\noindent\textbf{Student.} The Dirac current $\mathbf j=c\,\psi^\dagger\boldsymbol\alpha\psi$ contains no gradient, no vector potential and no curl. I don't accept that it equals an expression made of all three.

\noindent\textbf{Lecturer.} For an arbitrary spinor it doesn't. For a solution of the Dirac equation it does, because the equation expresses $\psi$ through its own derivatives. I use SI units, a particle of mass $m$ and charge $q$ ($q=-e$ for an electron), real multiplicative potentials $\phi$ and $\mathbf A$, and $\boldsymbol\pi=-i\hbar\nabla-q\mathbf A$:
\begin{equation}
i\hbar\,\partial_t\psi=\left(c\,\boldsymbol\alpha\cdot\boldsymbol\pi+\beta mc^2+q\phi\right)\psi .
\label{dirac}
\end{equation}
The matrices are Hermitian and obey $\beta^2=1$, $\alpha_k\beta=-\beta\alpha_k$ and $\alpha_k\alpha_l=\delta_{kl}+i\epsilon_{kln}\Sigma_n$, and $\beta$ commutes with $\boldsymbol\Sigma$. Repeated indices are summed. Here $\mathbf j$ is the number current, so the electric current is $q\mathbf j$. The Gordon decomposition reads
\begin{equation}
\begin{aligned}
\mathbf j={}&\frac{\hbar}{m}\,\mathrm{Im}\left(\psi^\dagger\beta\nabla\psi\right)-\frac{q}{m}\mathbf A\,\psi^\dagger\beta\psi\\
&+\frac{\hbar}{2m}\nabla\times\left(\psi^\dagger\beta\boldsymbol\Sigma\psi\right)+\partial_t\boldsymbol{\mathcal P},
\qquad
\boldsymbol{\mathcal P}=-\frac{\hbar}{2mc}\,\psi^\dagger i\beta\boldsymbol\alpha\psi .
\end{aligned}
\label{gordon}
\end{equation}
The first two terms are the convection current, the third is the spin current, and $q\boldsymbol{\mathcal P}$ is an electric polarisation.

\subsection*{First derivation: substitution}

\noindent\textbf{Student.} Then show me where the derivatives enter.

\noindent\textbf{Lecturer.} Solve \eqref{dirac} for the mass term and multiply by $\beta$:
\begin{equation}
\psi=\frac{1}{mc^2}\,\beta\left(i\hbar\partial_t-q\phi-c\,\alpha_l\pi_l\right)\psi .
\label{solve}
\end{equation}
Write $j_k$ as two equal halves. Put \eqref{solve} in place of $\psi$ in one half, and its adjoint in place of $\psi^\dagger$ in the other. The scalar potential gives
\begin{equation}
-\frac{q\phi}{2mc}\,\psi^\dagger(\alpha_k\beta+\beta\alpha_k)\psi=0 .
\end{equation}
The time derivatives give
\begin{equation}
\frac{i\hbar}{2mc}\left[\psi^\dagger\alpha_k\beta\,\partial_t\psi-(\partial_t\psi^\dagger)\beta\alpha_k\psi\right]
=-\frac{i\hbar}{2mc}\,\partial_t\left(\psi^\dagger\beta\alpha_k\psi\right)=\partial_t\mathcal P_k .
\end{equation}
In the momentum terms, moving $\beta$ to the left changes the sign:
\begin{equation}
\frac{1}{2m}\left[\psi^\dagger\beta\alpha_k\alpha_l\pi_l\psi+(\pi_l\psi)^\dagger\beta\alpha_l\alpha_k\psi\right].
\label{mom}
\end{equation}

\noindent\textbf{Student.} That is still one expression. Where do convection and spin separate?

\noindent\textbf{Lecturer.} In the matrix product. The part $\delta_{kl}$ of $\alpha_k\alpha_l$ turns \eqref{mom} into
\begin{equation}
\frac1m\,\mathrm{Re}\left(\psi^\dagger\beta\pi_k\psi\right)
=\frac{\hbar}{m}\,\mathrm{Im}\left(\psi^\dagger\beta\partial_k\psi\right)-\frac qm A_k\,\psi^\dagger\beta\psi .
\end{equation}
The antisymmetric part gives
\begin{equation}
\frac{i\epsilon_{kln}}{2m}\left[\psi^\dagger\beta\Sigma_n\pi_l\psi-(\pi_l\psi)^\dagger\beta\Sigma_n\psi\right]
=\frac{\hbar}{2m}\,\epsilon_{kln}\,\partial_l\left(\psi^\dagger\beta\Sigma_n\psi\right).
\end{equation}
The two terms with $\mathbf A$ cancel here, and the two gradients join into one derivative of a product, which is the curl. The sum of the pieces is \eqref{gordon}.

\subsection*{Second derivation: response to the vector potential}

\noindent\textbf{Student.} You arranged the halves so that the answer would appear. I want a route without that choice.

\noindent\textbf{Lecturer.} Take the current as a response to $\mathbf A$. Define
\begin{equation}
\mathcal Q=\beta\left(\varepsilon-\boldsymbol\alpha\cdot\boldsymbol\pi\right),\qquad
\varepsilon=\frac{i\hbar\partial_t-q\phi}{c},
\end{equation}
so that \eqref{dirac} becomes $\mathcal Q\psi=mc\,\psi$. Consider
\begin{equation}
G[\mathbf A]=\int dt\,d^3r\;\psi^\dagger\beta\,\mathcal Q^2\psi
\end{equation}
over a bounded region of space-time. Change $\mathbf A$ by a smooth $\delta\mathbf A$ that vanishes outside a compact set in its interior, and hold $\psi$ and $\phi$ fixed. I compute $\delta G$ twice.

First, $\delta\mathcal Q=q\beta\,\boldsymbol\alpha\cdot\delta\mathbf A$. The operator $\beta\mathcal Q=\varepsilon-\boldsymbol\alpha\cdot\boldsymbol\pi$ can be moved onto $\psi^\dagger$ by parts without boundary terms, since $\delta\mathcal Q\,\psi$ has compact support. Hence
\begin{equation}
\delta G=\int\psi^\dagger\beta\left(\delta\mathcal Q\,\mathcal Q+\mathcal Q\,\delta\mathcal Q\right)\psi
=2mc\int\psi^\dagger\beta\,\delta\mathcal Q\,\psi
=2mq\int\mathbf j\cdot\delta\mathbf A .
\label{left}
\end{equation}

\noindent\textbf{Student.} So far you have the old current again.

\noindent\textbf{Lecturer.} Now square the operator before varying it. Moving $\beta$ through gives
\begin{equation}
\mathcal Q^2=(\varepsilon+\boldsymbol\alpha\cdot\boldsymbol\pi)(\varepsilon-\boldsymbol\alpha\cdot\boldsymbol\pi)
=\varepsilon^2-(\boldsymbol\alpha\cdot\boldsymbol\pi)^2-\boldsymbol\alpha\cdot[\varepsilon,\boldsymbol\pi].
\end{equation}
With $\mathbf B=\nabla\times\mathbf A$ and $\mathbf E=-\nabla\phi-\partial_t\mathbf A$, the relations $\boldsymbol\pi\times\boldsymbol\pi=i\hbar q\mathbf B$ and $[\varepsilon,\boldsymbol\pi]=i\hbar q\mathbf E/c$ give
\begin{equation}
\mathcal Q^2=\varepsilon^2-\boldsymbol\pi^2+\hbar q\,\boldsymbol\Sigma\cdot\mathbf B-\frac{i\hbar q}{c}\,\boldsymbol\alpha\cdot\mathbf E .
\label{square}
\end{equation}
Three terms depend on $\mathbf A$. After integration by parts they vary as
\begin{align}
-\boldsymbol\pi^2:&\quad 2q\int\delta\mathbf A\cdot\mathrm{Re}\left(\psi^\dagger\beta\boldsymbol\pi\psi\right),\\
\hbar q\,\boldsymbol\Sigma\cdot\mathbf B:&\quad \hbar q\int\delta\mathbf A\cdot\nabla\times\left(\psi^\dagger\beta\boldsymbol\Sigma\psi\right),\\
-\frac{i\hbar q}{c}\,\boldsymbol\alpha\cdot\mathbf E:&\quad -\frac{i\hbar q}{c}\int\delta\mathbf A\cdot\partial_t\left(\psi^\dagger\beta\boldsymbol\alpha\psi\right).
\end{align}
The last line uses $\delta\mathbf E=-\partial_t\delta\mathbf A$ and one integration by parts in time. Equate the sum to \eqref{left}. Since $\delta\mathbf A$ is arbitrary, the integrands agree at each interior point, and division by $2mq$ gives \eqref{gordon}. The spin current comes from the magnetic term of the squared equation, and the polarisation from the electric term.

\subsection*{What each route assumes}

\noindent\textbf{Student.} Do both routes rest on the same premises?

\noindent\textbf{Lecturer.} They share \eqref{dirac}, $m\neq0$ and real multiplicative potentials. The rest differs.
\begin{itemize}
\item Substitution works at a single point. It needs first derivatives of $\psi$ there, no derivative of the potentials, no boundary condition, and it allows $q=0$.
\item The response route needs $q\neq0$, differentiable potentials, a $\psi$ with continuous second derivatives on the region, and freedom to vary $\mathbf A$ there. For a point nucleus, the region is chosen to exclude the nucleus.
\end{itemize}

\noindent\textbf{Student.} My Dirac--Kohn--Sham equation also has a spin-dependent term $\beta\boldsymbol\Sigma\cdot\mathbf b$, with a real field $\mathbf b$ in energy units.

\noindent\textbf{Lecturer.} Then a premise has changed, and substitution shows the consequence. The term adds $-(b_l/2mc)\,\psi^\dagger(\alpha_k\Sigma_l+\Sigma_l\alpha_k)\psi$ to $j_k$. With $\gamma_5$ defined by $\alpha_k=\gamma_5\Sigma_k$, the bracket equals $2\delta_{kl}\gamma_5$, so the right side of \eqref{gordon} gains $-(\mathbf b/mc)\,\psi^\dagger\gamma_5\psi$. For $\mathbf b=0$, \eqref{gordon} holds for each orbital in the effective potentials, and the total current is the sum weighted with the occupations.

\subsection*{The 2p states of hydrogen-like Fe}

\noindent\textbf{Student.} For a stationary state the polarisation vanishes, so I can forget it.

\noindent\textbf{Lecturer.} Its time derivative vanishes, because the phase $e^{-iEt/\hbar}$ cancels in $\psi^\dagger i\beta\boldsymbol\alpha\psi$. The polarisation itself remains. Take one electron in the field of a fixed point nucleus with $Z=26$, $\mathbf A=0$, and
\begin{equation}
\psi=\frac1r\begin{pmatrix}P(r)\,\Omega_{JlM}\\ iQ(r)\,\Omega_{Jl'M}\end{pmatrix},\qquad
l'=2J-l,\qquad \int_0^\infty(P^2+Q^2)\,dr=1,
\end{equation}
with real $P,Q$ and the phase convention $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{JlM}=-\Omega_{Jl'M}$. Then
\begin{equation}
\boldsymbol{\mathcal P}=-\frac{\hbar}{mc}\,\frac{PQ}{r^2}\,\hat{\mathbf r}\;\Omega_{JlM}^\dagger\Omega_{JlM},
\end{equation}
a static radial field that is nonzero wherever $P$, $Q$ and $\Omega_{JlM}$ are.

\noindent\textbf{Student.} And what does the split tell me about $2p_{1/2}$ and $2p_{3/2}$?

\noindent\textbf{Lecturer.} Use the magnetic moment $\mu_z=\frac q2\int(\mathbf r\times\mathbf j)_z\,d^3r$. For the curl, integrate by parts; the surface terms vanish at the nucleus and at infinity. The result is
\begin{equation}
\mu_z=\frac{q\hbar}{2m}\left(C+S\right),\qquad
C=\frac{\langle\beta L_z\rangle}{\hbar},\qquad S=\langle\beta\Sigma_z\rangle .
\end{equation}
The Coulomb problem contains no energy scale other than $mc^2$, so $E=w\,mc^2$ with $w$ independent of $m$. The Hellmann--Feynman theorem $\partial E/\partial m=c^2\langle\beta\rangle$ gives $\langle\beta\rangle=w$. The upper and lower components therefore carry the weights $(1+w)/2$ and $(1-w)/2$.

Choose $M=J$. The spin-angle functions have $\langle\sigma_z\rangle=\pm2M/(2l+1)$ for $J=l\pm\frac12$, and $\langle L_z\rangle/\hbar=M-\frac12\langle\sigma_z\rangle$. The lower component has $l'=0$ for $2p_{1/2}$ and $l'=2$ for $2p_{3/2}$, and $\beta$ counts it negatively:
\begin{equation}
\begin{aligned}
2p_{1/2}:&\quad C=\frac{1+w}{3},\qquad S=\frac{w-2}{3},\\
2p_{3/2}:&\quad C=\frac{7w-2}{5},\qquad S=\frac{4+w}{5}.
\end{aligned}
\label{parts}
\end{equation}
Sommerfeld's formula supplies
\begin{equation}
w_{1/2}=\sqrt{\frac{1+\sqrt{1-(Z\alpha)^2}}{2}},\qquad
w_{3/2}=\sqrt{1-\frac{(Z\alpha)^2}{4}},
\end{equation}
where $\alpha$ is the fine-structure constant. In this model the levels lie 21.2 eV apart, and the moments are:
\begin{center}
\begin{tabular}{lcccc}
state & $w$ & $C$ & $S$ & $C+S$\\ \hline
$2p_{1/2}$, $M=\frac12$ & 0.995449 & 0.66515 & −0.33485 & 0.33030\\
$2p_{3/2}$, $M=\frac32$ & 0.995490 & 0.99369 & 0.99910 & 1.9928
\end{tabular}
\end{center}
For the electron, $q\hbar/2m=-\mu_{\mathrm B}$, so $\mu_z=-(C+S)\,\mu_{\mathrm B}$. The spin current opposes the convection current's moment in $2p_{1/2}$ and reinforces it in $2p_{3/2}$. For $w\to1$ the pairs $(C,S)$ become $(\frac23,-\frac13)$ and $(1,1)$.

\noindent\textbf{Student.} You have used the decomposition to obtain the moment. I want the same number from $c\,\psi^\dagger\boldsymbol\alpha\psi$ itself.

\noindent\textbf{Lecturer.} Take $2p_{3/2}$ with $M=\frac32$. With $\gamma=\sqrt{4-(Z\alpha)^2}=2w$, its radial functions are
\begin{equation}
P\propto r^{\gamma}e^{-Z\alpha mcr/2\hbar},\qquad Q=-bP,\qquad b=\frac{Z\alpha}{\gamma+2}.
\end{equation}
The undivided current is
\begin{equation}
\mathbf j=\frac{2cPQ}{r^2}\,|Y_{11}|^2\,\hat{\mathbf r}\times\hat{\mathbf z}.
\end{equation}
The angular average of $\sin^2\theta$ with $|Y_{11}|^2$ is $\frac45$, so
\begin{equation}
\frac12\int(\mathbf r\times\mathbf j)_z\,d^3r=-\frac{4c}{5}\int_0^\infty rPQ\,dr
=\frac{4c}{5}\,\frac{b}{1+b^2}\,\frac{(2\gamma+1)\hbar}{Z\alpha mc}.
\end{equation}
From $(Z\alpha)^2=(2-\gamma)(2+\gamma)$ follows $b/(1+b^2)=Z\alpha/4$. The moment is therefore
\begin{equation}
\mu_z=\frac{q\hbar}{2m}\,\frac{2(2\gamma+1)}{5}=\frac{q\hbar}{2m}\,\frac{8w+2}{5},
\end{equation}
which is the sum $C+S$ from \eqref{parts}.

The azimuthal number current of this state in the plane $z=0$, divided by the maximum of the undivided current, is plotted against $Zr/a_0$ for $Z=26$, where $a_0$ is the Bohr radius, together with its convection and spin parts. The spin current runs against the convection current close to the nucleus and along with it beyond $Zr/a_0=1.99$. Although it reinforces the total moment, it therefore does not reinforce the current at every point.

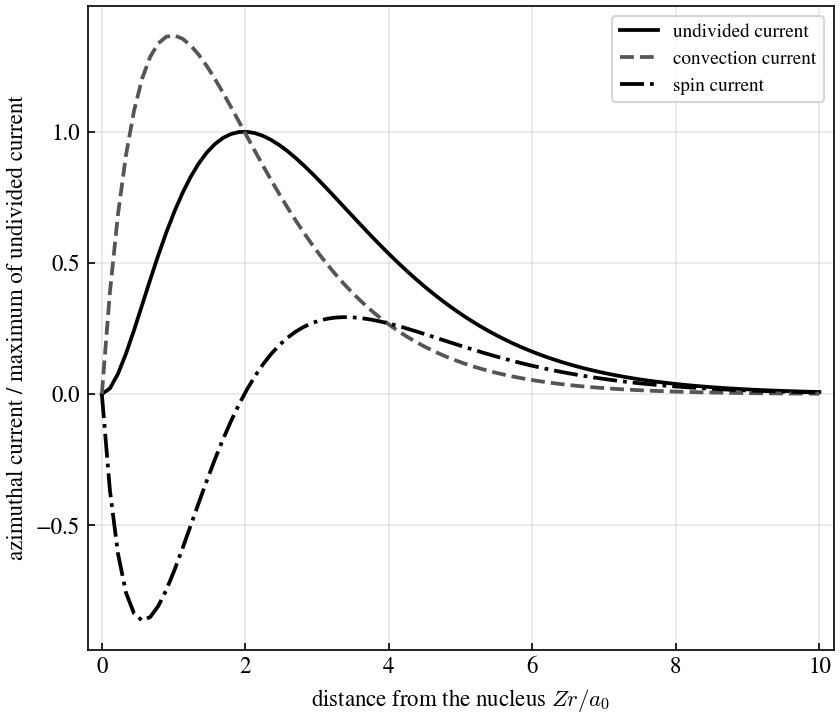

